# Hard-wall heating of a co-moving electron distribution

An electron that rebounds from an advancing sheath edge gains energy, and one that rebounds from a retreating edge loses energy. The net gain over a radio-frequency cycle depends on the velocity distribution with which the electrons arrive. In a sheath model with uniform ion density, current continuity fixes the drift of that distribution, and the net gain then vanishes.

## Premises and conventions

The discharge is one-dimensional. One electrode is at $x=0$, the other at $x=d$, and the plasma lies between them. The elementary charge is $e>0$, and the electron mass is $m$. The premises are as follows.

1. The ions are immobile, singly charged and of uniform density $n$ throughout the gap.
2. The sheath at the first electrode is the electron-free region $0<x<s(t)$. Its edge moves with velocity $u(t)=ds/dt$, so $u>0$ means motion into the plasma. The function $s(t)$ is periodic with period $\tau=2\pi/\omega$.
3. Beyond the edge, the plasma is neutral with electron density $n$. Its electrons have the mean velocity $u_d(t)$ along $x$.
4. No electrons cross to the electrodes. The sheath edge acts as a hard wall: an electron that reaches it is reflected instantaneously and elastically in the frame of the edge.
5. Electrons make no collisions with the gas.
6. The electrons that approach the edge belong to a Maxwellian of density $n$, temperature $T_e$ and drift $u_d$. After integration over the transverse velocities it reads

$$
f(v)=\frac{n}{\sqrt{2\pi}\,v_t}\exp\!\left[-\frac{(v-u_d)^2}{2v_t^2}\right],\qquad v_t=\sqrt{\frac{k_BT_e}{m}} .
\tag{1}
$$

The power per area $S(t)$ is the rate at which reflections raise the kinetic energy of the electrons in the laboratory frame. It is positive when the electrons gain energy.

## Current continuity fixes the drift

In the neutral plasma, Gauss's law gives $\partial E/\partial x=0$, so the field there is a function of time alone, $E_b(t)$. In the sheath the charge density is $en$, so $\partial E/\partial x=en/\varepsilon_0$. Integration from the edge, where the field is continuous, gives

$$
E(x,t)=E_b(t)-\frac{en}{\varepsilon_0}\,[s(t)-x],\qquad 0<x<s(t).
\tag{2}
$$

The sheath contains no electrons and the ions are immobile, so its current density is the displacement current:

$$
J=\varepsilon_0\frac{\partial E}{\partial t}=\varepsilon_0\frac{dE_b}{dt}-en\,u .
$$

In the plasma, the electron conduction current is added to the displacement current:

$$
J=\varepsilon_0\frac{dE_b}{dt}-en\,u_d .
$$

In one dimension the total current density is independent of $x$. Equating the two expressions removes the term in $E_b$ and leaves

$$
u_d(t)=u(t).
\tag{3}
$$

The bulk electrons therefore drift at the velocity of the sheath edge. This step makes no assumption about the size of the displacement current in the plasma, because that current appears on both sides.

## Power delivered by a moving wall

It is useful to find the power first for an arbitrary drift $u_d$, and to insert equation (3) afterwards. The role of the drift is then visible.

**Energy change in one reflection.** In the frame of the edge, an electron arrives with velocity $v-u$ and leaves with velocity $-(v-u)$. Back in the laboratory frame its final velocity is

$$
v_r=2u-v .
$$

The transverse velocities do not change, so the kinetic energy changes by

$$
\Delta\mathcal E=\frac m2\left[(2u-v)^2-v^2\right]=2mu(u-v).
\tag{4}
$$

**Rate of reflections.** The plasma lies at $x>s$, so an electron at the edge strikes it if $v<u$. The edge and such an electron close on each other at speed $u-v$. The number of reflections per area and time from the interval $dv$ is $(u-v)f(v)\,dv$.

**Power.** Multiplication by the energy change and integration over all striking electrons gives

$$
S=2mu\int_{-\infty}^{u}(u-v)^2f(v)\,dv .
\tag{5}
$$

One factor $u-v$ comes from the energy change and the other from the collision rate.

**Evaluation.** Put $v=u_d+v_ty$ and define $z=(u-u_d)/v_t$. Then $u-v=v_t(z-y)$, and

$$
S=2mn v_t^2u\,G(z),\qquad
G(z)=\int_{-\infty}^{z}(z-y)^2\varphi(y)\,dy,\qquad
\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}} .
\tag{6}
$$

Let $\Phi(z)=\int_{-\infty}^z\varphi\,dy=\tfrac12[1+\operatorname{erf}(z/\sqrt2)]$. Since $\varphi'=-y\varphi$, the two further integrals needed are

$$
\int_{-\infty}^{z}y\varphi\,dy=-\varphi(z),\qquad
\int_{-\infty}^{z}y^2\varphi\,dy=\Phi(z)-z\varphi(z),
$$

where the second follows by integration by parts. Expanding the square in equation (6) then gives

$$
G(z)=z^2\Phi+2z\varphi+\Phi-z\varphi=(1+z^2)\Phi(z)+z\varphi(z).
\tag{7}
$$

## The co-moving distribution

Current continuity requires $u_d=u$, hence $z=0$ at every instant. Equation (7) gives $G(0)=\Phi(0)=\tfrac12$, and equation (6) becomes

$$
\boxed{S(t)=mn v_t^2\,u(t)=n k_BT_e\,u(t)}
\tag{8}
$$

The same result follows directly from equation (5) with the relative speed $w=u-v$:

$$
S=2mu\,\frac{n}{\sqrt{2\pi}\,v_t}\int_0^\infty w^2e^{-w^2/(2v_t^2)}\,dw
=2mu\,\frac{n v_t^2}{2}=n k_BT_e\,u .
$$

The factor $nk_BT_e$ is the electron pressure in the co-moving frame. Equation (8) is thus the rate of mechanical work per area of a piston that moves against this pressure.

For constant $n$ and $T_e$, the average over a cycle is

$$
\langle S\rangle=\frac{nk_BT_e}{\tau}\int_0^\tau\frac{ds}{dt}\,dt
=\frac{nk_BT_e}{\tau}\,[s(\tau)-s(0)]=0 .
\tag{9}
$$

Periodicity of $s$ suffices for this step; the motion need not be sinusoidal. The energy given to the electrons while the edge advances is returned while it retreats.

## Consistency of the distribution

The drifting Maxwellian was a premise. It remains to show that it is compatible with the equation of motion, with the reflections and with neutrality.

**Equation of motion.** Let the electron cloud be spatially uniform with $f=g(v-u(t))$, where $g$ is the Maxwellian of zero drift. The collisionless kinetic equation is

$$
\frac{\partial f}{\partial t}+v\frac{\partial f}{\partial x}-\frac{eE_b}{m}\frac{\partial f}{\partial v}=0 .
$$

The second term vanishes, and the first is $-(du/dt)\,g'$. The equation holds if

$$
m\frac{du}{dt}=-eE_b .
\tag{10}
$$

The uniform bulk field therefore accelerates the whole distribution without changing its shape.

**Reflection.** Electrons that leave the edge with velocity $v_r$ arrived with velocity $2u-v_r$. Reflection requires $f(v_r)=f(2u-v_r)$, that is, $g(v_r-u)=g(u-v_r)$. This holds because $g$ is even. The arriving half of the Maxwellian is converted into the departing half.

**Neutrality.** For a general drift, the arriving electrons have density $n\Phi(z)$ at the edge. Reflection maps them one to one onto departing electrons of equal density, so the total is $2n\Phi(z)$. Neutrality demands $2\Phi(z)=1$. Since $\Phi$ increases monotonically, this gives $z=0$, in agreement with equation (3).

**Current.** For a sinusoidal edge motion, $d^2u/dt^2=-\omega^2u$. Equation (10) then turns the current density into

$$
J=-en\,u\left(1-\frac{\omega^2}{\omega_p^2}\right),\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}.
\tag{11}
$$

## Energy balance with both sheaths

Let the second sheath occupy $r(t)<x<d$. Its field is $E=E_b+en(x-r)/\varepsilon_0$, and its current density is $\varepsilon_0\,dE_b/dt-en\,dr/dt$. Continuity gives $dr/dt=u$. The electron cloud thus keeps its width $\ell=r-s$ and moves rigidly between the electrodes.

At the second edge the plasma lies on the left, so electrons with $v>u$ strike it at the rate $(v-u)f\,dv$. With the energy change from equation (4), the power is

$$
S_r=-2mu\int_u^\infty(v-u)^2f(v)\,dv=-nk_BT_e\,u .
\tag{12}
$$

The two walls deliver $S+S_r=0$ at every instant. The bulk field supplies the power per area

$$
-en\,uE_b\,\ell=mn\ell\,u\frac{du}{dt}=\frac{d}{dt}\left(\frac{mn\ell u^2}{2}\right),
$$

where equation (10) was used. This is the rate of change of the directed kinetic energy of the cloud. No power remains to change its thermal energy, which agrees with the constant $T_e$ in the premises. The directed energy is periodic, so the field also does no net work over a cycle.

## What a different drift would give

Suppose that equation (3) is disregarded and the drift is set to $u_d=\beta u$ with a constant $\beta$. From equation (7), $G'(0)=2\varphi(0)=\sqrt{2/\pi}$. With the mean speed $\bar v=\sqrt{8k_BT_e/(\pi m)}$, equation (6) becomes, to first order in $z$,

$$
S\simeq nk_BT_e\,u+mn\bar v\,u(u-u_d)
=nk_BT_e\,u+(1-\beta)\,mn\bar v\,u^2 .
\tag{13}
$$

The first term averages to zero. For $u=u_0\sin\omega t$ the second leaves

$$
\langle S\rangle\simeq\frac{1-\beta}{2}\,mn\bar v\,u_0^2 .
\tag{14}
$$

A stationary Maxwellian, $\beta=0$, yields positive heating. The co-moving one, $\beta=1$, yields none. The positive value at $\beta=0$ is a consequence of a distribution that carries no bulk conduction current and violates equation (3).

Part of the difference comes from the collision rate. For the co-moving distribution, the flux onto the edge is

$$
\int_{-\infty}^{u}(u-v)f\,dv=\frac{n v_t}{\sqrt{2\pi}}=\frac{n\bar v}{4},
$$

which is independent of $u$. For the stationary distribution, the derivative of this flux with respect to $u$ is $n\Phi(u/v_t)>0$. More electrons then strike an advancing edge than a retreating one.

## The role of constant density and temperature

Equation (8) contains the instantaneous pressure. If a process outside the present premises modulates it as $p(t)=p_0[1+\epsilon\sin(\omega t+\theta)]$ while the arriving distribution remains a co-moving Maxwellian, then for $u=u_0\sin\omega t$

$$
\langle pu\rangle=\frac{\epsilon}{2}\,p_0u_0\cos\theta .
\tag{15}
$$

A modulation in phase with the edge velocity heats the electrons, one in antiphase cools them, and one in quadrature does neither. The zero in equation (9) thus rests on the absence of a pressure component in phase with $u$.

## Numerical illustration: a nitrogen discharge

Consider a model nitrogen discharge driven at 27.12 MHz and 5 mTorr. The following parameters are assumed: plasma density 5 × 10⁹ cm⁻³, electron thermal energy $k_BT_e$ of 3 eV, and edge motion $s=a(1-\cos\omega t)$ with amplitude $a$ of 1.5 mm. The gas temperature is assumed to be 300 K, and the electron–molecule collision cross-section is assumed to be 10⁻¹⁵ cm².

**Collision parameters.** With gas pressure $p_g$ and cross-section $\sigma$, the ideal-gas law gives the mean free path $\lambda=k_BT_g/(p_g\sigma)$, which is 6.21 cm. The full edge excursion $2a$ divided by $\lambda$ is 0.0483. The collision frequency $\bar v/\lambda$ divided by $\omega$ is 0.109. The collisionless model sets both ratios to zero.

**Edge velocity and current.** The velocity amplitude $u_0=\omega a$ is 2.56 × 10⁵ m/s, compared with a mean thermal speed $\bar v$ of 1.16 × 10⁶ m/s. Equation (11) gives a current-density amplitude of 20.4 mA/cm².

**Instantaneous power.** By equation (8), the power at one sheath oscillates between plus and minus $nk_BT_eu_0$, which is 614 W/m². During the advance from $s=0$ to $s=2a$, the electrons receive the energy per area

$$
\int_0^{\tau/2}S\,dt=2nk_BT_e\,a ,
$$

which is 7.21 × 10⁻⁶ J/m². During the retreat they return the same amount.

**Cycle average.** The results for the two distributions are compared below. The entry for the stationary distribution uses the full function $G$ from equation (7), averaged numerically over the cycle.

| Arriving distribution | Average power per area at one sheath (W/m²) |
|---|---|
| Stationary Maxwellian, $u_d=0$ | 175 |
| Co-moving Maxwellian, $u_d=u$ | 0 |

The approximation (14) with $\beta=0$ gives 172 W/m² for the first row. In this model, the entire heating predicted with the stationary distribution disappears once the electrons carry the current that continuity demands.

The power for the stationary Maxwellian rises much higher during the advance of the edge than it falls below zero during the retreat, whereas the co-moving curve has equal and opposite halves. Both curves show the instantaneous power per area at one sheath over a cycle, from equation (6) with the full function $G$, for $n$ = 5 × 10⁹ cm⁻³, $k_BT_e$ = 3 eV, $a$ = 1.5 mm and a driving frequency of 27.12 MHz. The horizontal line marks the cycle average for the stationary distribution.

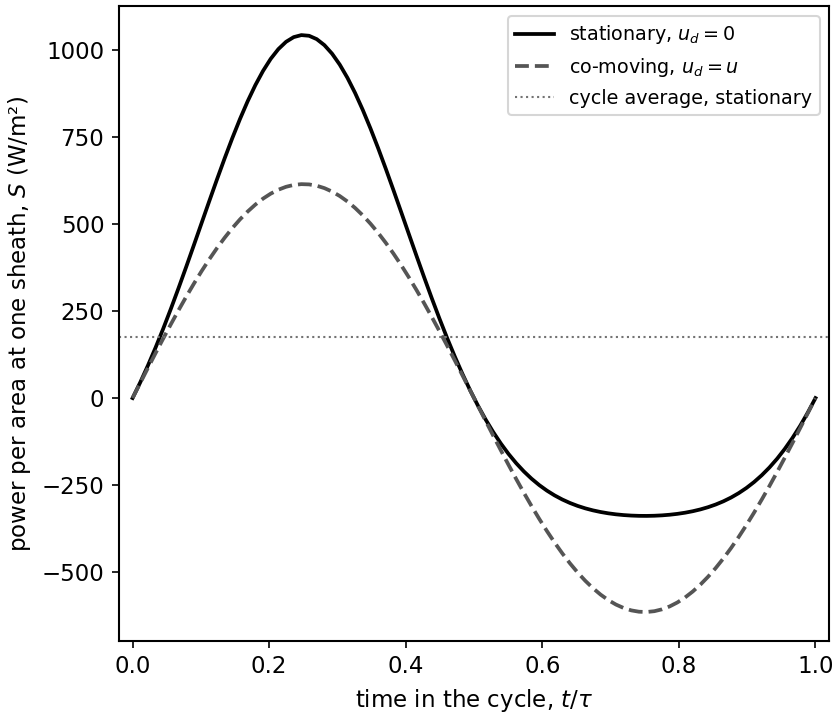

